# Beam capture by a random forest of wires

**Model.** I take vertical InAs wires on Si as cylinders of radius $R$ and length $L$, with axes placed independently at mean density $N$. The beam makes an angle $\alpha$ with the substrate normal, $0<\alpha<\pi/2$. Its flux $J$ is counted per unit area perpendicular to the beam, so a horizontal plane receives $J\cos\alpha$. Atoms fly straight, and capture means first impact on a sidewall. Depth $z$ runs down from the wire tops. I work in the thin-wire limit $\pi R^2N\to0$ at fixed $RNL\tan\alpha$.

## Wrong attempt

**This attempt is wrong.** While descending by $dz$, a ray moves sideways by $\tan\alpha\,dz$. I gave each wire its circumference as shadowing width:

$$dP_w=-N\,(2\pi R)\tan\alpha\,P_w\,dz .$$

With $P_w(0)=1$ this led me to $P_w=e^{-2\pi RNz\tan\alpha}$ and to the capture rate per sidewall

$$C_w=\frac{J\cos\alpha}{N}\left[1-e^{-2\pi RNL\tan\alpha}\right].$$

## Symptom

I let $N\to0$, which leaves an isolated wire:

$$C_w\to2\pi RLJ\sin\alpha .$$

Seen along the beam, the sidewall covers an area $2RL\sin\alpha$, through which $2RLJ\sin\alpha$ atoms pass per unit time. My wire catches $\pi$ times what reaches it.

Flux balance did not reveal this: $NC_w+J\cos\alpha\,P_w(L)=J\cos\alpha$ holds for any shadowing width.

## Faulty line

The fault is the factor $2\pi R$ in the equation for $dP_w$. A sidewall element at azimuth $\varphi$ from the beam side receives $J\sin\alpha\cos\varphi$, and the half facing away receives nothing. The effective width is therefore

$$\int_{-\pi/2}^{\pi/2}R\cos\varphi\,d\varphi=2R,$$

the diameter.

## Mended derivation

Down to depth $z$, the ray's horizontal projection is a segment of length $z\tan\alpha$. The ray escapes if no axis lies within $R$ of that segment, a region of area

$$A(z)=\pi R^2+2Rz\tan\alpha .$$

For $M$ independent axes spread uniformly over an area $M/N$, the probability that this region is empty is

$$\left(1-\frac{NA}{M}\right)^M\to e^{-NA}\qquad(M\to\infty).$$

The part $e^{-\pi R^2N}$ is the probability of missing the top facets. Dividing by it gives the survival of rays that enter between the tops:

$$P(z)=e^{-2RNz\tan\alpha}.$$

In the thin-wire limit the top-facet factor tends to 1. The sidewalls then take $J\cos\alpha\,[1-P(L)]$ per unit substrate area, shared among $N$ wires:

$$\boxed{C=\frac{J\cos\alpha}{N}\left[1-e^{-2RNL\tan\alpha}\right]}$$

This is the average over the forest. For $N\to0$ it gives $2RLJ\sin\alpha$, as the isolated wire requires.

The limit $N\to0$ is illustrated by plotting both capture rates per wire against density, with $R=$ 40 nm, $L=$ 3000 nm, $\alpha=$ 35° and $J=$ 10¹⁴ cm⁻² s⁻¹ held fixed. Towards low density the mended $C$ levels off at the isolated-wire rate, while the wrong $C_w$ levels off at $\pi$ times that rate. Towards high density both rates fall and the gap between them narrows.

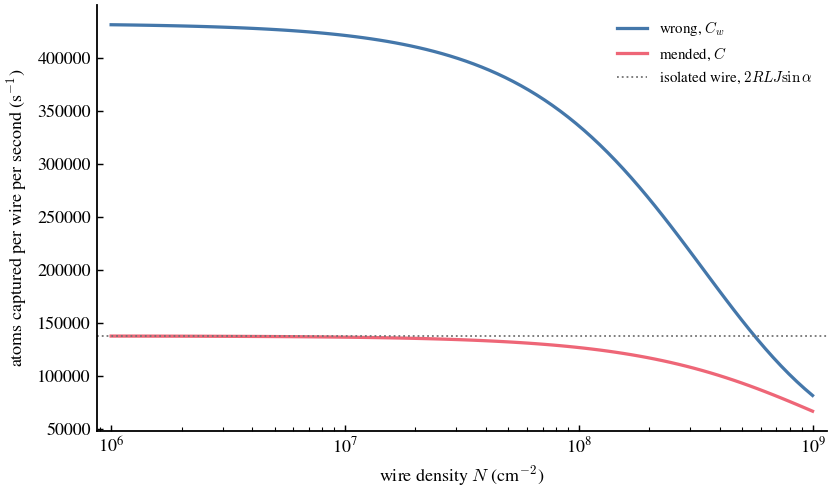

## Size of the error

I set $R=$ 40 nm, $L=$ 3000 nm, $N=$ 10⁸ cm⁻², $\alpha=$ 35° and $J=$ 10¹⁴ cm⁻² s⁻¹.

| Quantity | Wrong | Mended |
|---|---:|---:|
| Exponent at $z=L$ | 0.528 | 0.168 |
| Fraction caught by sidewalls | 0.410 | 0.155 |
| Atoms per wire per second | 3.36 × 10⁵ | 1.27 × 10⁵ |

The circumference overstates the capture by 165 %, a factor of 2.65. Here $\pi R^2N=$ 0.00503, so restoring the top-facet factor would lower the mended rate by 0.501 %.